Shot-noise displacement limit of a tunnelling sensor

Problem

A gold tip faces the gold-coated proof mass of a micromechanical sensor across a gap of width x. A fixed bias drives a tunnel current through the gap, and changes of this current are read as displacements of the proof mass. The junction is contaminated. Model it as a rectangular barrier with an assumed effective height φ = 0.5 eV above the energy of the tunnelling electrons. Take φ to be independent of x, and assume that the electrons have the free-electron mass m. All results refer to this model.

The operating data are:

Mean current: I = 1 nA
Bias: V = 0.1 V
Temperature: T = 300 K
Noise bandwidth of the readout: B = 1000 Hz

The constants are e = 1.602 × 10⁻¹⁹ C, m = 9.109 × 10⁻³¹ kg, ħ = 1.055 × 10⁻³⁴ J·s and k_B = 1.381 × 10⁻²³ J/K.

Take the current to be proportional to the probability density of the decaying electron wave at the far side of the barrier. In parts (a) to (d) assume full shot noise: electrons cross in one direction, independently of one another, as a Poisson process. Count no other noise source, and assume that the electrons do not move the proof mass.

(a) Find the decay constant κ of the wave and the change of current per unit displacement.
(b) Derive the one-sided displacement noise amplitude density and evaluate it.
(c) Find the root-mean-square (rms) displacement noise in the bandwidth B.
(d) Compare with a reference barrier whose height is assumed equal to the Au(111) work function, 5.33 eV (compiled value, Patra 2017). What current gives the contaminated junction the same noise as this reference?
(e) Find how the result of (b) changes when electrons can also cross backwards at temperature T.

Solution

Step 1. The decay constant

Predict: if the barrier were four times as high, by what factor would κ change?

Let z be the distance into the barrier. There the Schrödinger equation reads

(ħ²/2m) d²ψ/dz² = φψ.

Its decaying solution is ψ ∝ exp(−κz), with

κ = √(2mφ)/ħ.

A barrier four times as high therefore doubles κ. With φ = 8.01 × 10⁻²⁰ J,

κ = √(2 × 9.11 × 10⁻³¹ kg × 8.01 × 10⁻²⁰ J)/(1.05 × 10⁻³⁴ J·s) = 3.62 × 10⁹ m⁻¹.

The units agree, because √(kg/J) = s/m, and dividing by the remaining second leaves m⁻¹.

Step 2. From displacement to current

Predict: is the exponent of the current −κx or −2κx?

The current follows |ψ|² at z = x, and squaring doubles the exponent:

I = I₀ exp(−2κx),

where I₀ is independent of x at fixed bias. Differentiation gives dI/dx = −2κI. For a displacement δx with 2κ|δx| ≪ 1,

δI = −2κI δx.

The minus sign means that widening the gap lowers the current. The prefactor I₀ and the gap width enter through the known mean current, so neither is needed separately. The magnitude of the slope is

2κI = 2 × 3.62 nm⁻¹ × 1 nA = 7.25 nA/nm = 7.25 A/m.

This completes part (a).

Step 3. The noise of the current

Predict: if you average the current for four times as long, what happens to its rms fluctuation?

In a time τ the number N of electrons that cross has the mean ⟨N⟩ = Iτ/e. For a Poisson process the variance of N equals its mean. The averaged current eN/τ thus has the variance

σ² = (e/τ)² × Iτ/e = eI/τ.

Averaging four times as long halves σ.

Now convert this variance to a spectral density. We use one-sided densities: a noise of density S(f), passed through a filter with response H(f) and H(0) = 1, has the variance ∫ S(f)|H(f)|² df, with f running from 0 to ∞. The noise bandwidth is ∫ |H(f)|² df over the same range.

Counts in separate time intervals are independent, so current fluctuations at different times are uncorrelated. By the Wiener–Khinchin theorem their density S_I is then independent of frequency.

Predict: is the noise bandwidth of an average over τ equal to 1/τ or to 1/(2τ)?

Such an average has |H(f)| = |sin(πfτ)/(πfτ)|. Substitute u = πfτ and use the fact that the integral of (sin u/u)² from 0 to ∞ is π/2. The bandwidth is (π/2)/(πτ) = 1/(2τ). Equating the two expressions for the variance gives S_I/(2τ) = eI/τ, or

S_I = 2eI.

Here S_I = 3.20 × 10⁻²⁸ A²/Hz, and the amplitude density is √S_I = 1.79 × 10⁻¹⁴ A/√Hz.

Step 4. Refer the noise to the displacement

Predict: a larger current carries more shot noise. Does it make the displacement reading better or worse?

The readout interprets a current fluctuation δI as a displacement −δI/(2κI). A spectral density scales with the square of this factor, so

S_x = 2eI/(2κI)² = e/(2κ²I).

The displacement noise amplitude density is therefore

√S_x = (1/κ) √[e/(2I)].

A larger current improves the reading, because the slope grows as I while the current noise grows as √I.

Since C/A = s = 1/Hz, the data give e/(2I) = 8.01 × 10⁻¹¹ Hz⁻¹. With 1/κ = 2.76 × 10⁻¹⁰ m, the answer to part (b) is

√S_x = 2.76 × 10⁻¹⁰ m × √(8.01 × 10⁻¹¹ Hz⁻¹) = 2.47 × 10⁻¹⁵ m/√Hz.

Step 5. The noise in the measuring band

Predict: does the rms noise grow as B or as √B?

The variance is S_x B, so the rms value grows as √B. The answer to part (c) is

x_rms = √S_x × √B = 2.47 × 10⁻¹⁵ m/√Hz × √(1000 Hz) = 7.81 × 10⁻¹⁴ m.

Check this by counting electrons. The bandwidth B corresponds to an averaging time τ = 1/(2B) = 0.500 ms, in which ⟨N⟩ = 3.12 × 10⁶ electrons cross. Their relative fluctuation is 1/√⟨N⟩ = 5.66 × 10⁻⁴. Setting this equal to 2κ x_rms gives x_rms = 7.81 × 10⁻¹⁴ m again. The same number shows that 2κ x_rms ≪ 1, as the linearisation in Step 2 requires.

Step 6. The cost of the low barrier

Predict: to make up for a lower barrier, must the current rise by the ratio of the barrier heights or by its square root?

Inserting κ = √(2mφ)/ħ into the result of Step 4 gives

√S_x = (ħ/2) √[e/(mφI)].

At fixed mass the noise is set by the product φI, so the current must rise by the full ratio of the heights.

The reference barrier has κ = 11.8 nm⁻¹, and at I = 1 nA its noise is 7.57 × 10⁻¹⁶ m/√Hz. At equal current the contaminated junction has an amplitude density larger by the factor

√(5.33 eV/0.5 eV) = 3.26.

The current that matches the reference, which answers part (d), is

1 nA × (5.33 eV/0.5 eV) = 10.7 nA.

Step 7. Electrons that cross backwards

Predict: a backward stream subtracts from the mean current. Does it also subtract from the noise?

Assume elastic tunnelling between electrodes that are each in equilibrium at T, with chemical potentials μ₁ − μ₂ = eV. Treat the forward current I₊ and the backward current I₋ as independent Poisson streams, both proportional to exp(−2κx). Their means subtract and their variances add:

I = I₊ − I₋, S_I = 2e(I₊ + I₋).

Let p₁ and p₂ be the Fermi occupations of the electrodes at an energy E. The forward rate is proportional to p₁(1 − p₂) and the backward rate to p₂(1 − p₁), with the same transmission factor. Since p/(1 − p) = exp[(μ − E)/(k_B T)], the ratio of the rates is exp[eV/(k_B T)] at every energy. This is then also the ratio I₊/I₋, and

(I₊ + I₋)/(I₊ − I₋) = coth[eV/(2k_B T)].

At the same net current the slope is still −2κI, so

√S_x = (1/κ) √[e/(2I)] × √coth[eV/(2k_B T)].

Here eV/(2k_B T) = 1.93, and the last factor is 1.021. The answer to part (e) is 2.52 × 10⁻¹⁵ m/√Hz, which is 2.1 % above the result of (b).

The hyperbolic cotangent of a positive argument exceeds 1 and tends to 1 as the argument grows. For independent tunnelling events and small displacements, (1/κ) √[e/(2I)] is therefore the lower limit of the displacement noise amplitude density at a given κ and I, and it is approached when eV ≫ k_B T.

Step 7 is illustrated by plotting √S_x against the bias, with and without backward crossing, at φ = 0.5 eV and T = 300 K and with the net current held at I = 1 nA. Below about V = 2k_B T/e = 0.052 V, the backward stream lifts the noise well above the full-shot-noise value of 2.47 fm/√Hz. At the operating bias of 0.1 V the excess is only 2.1 %, and at higher bias the two curves merge.

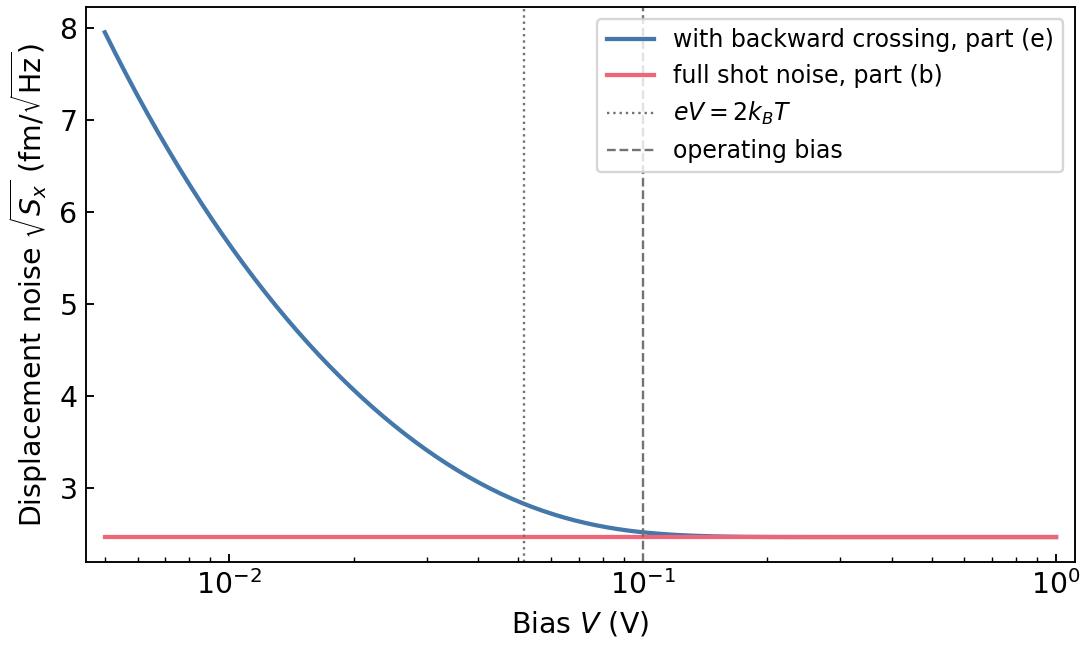

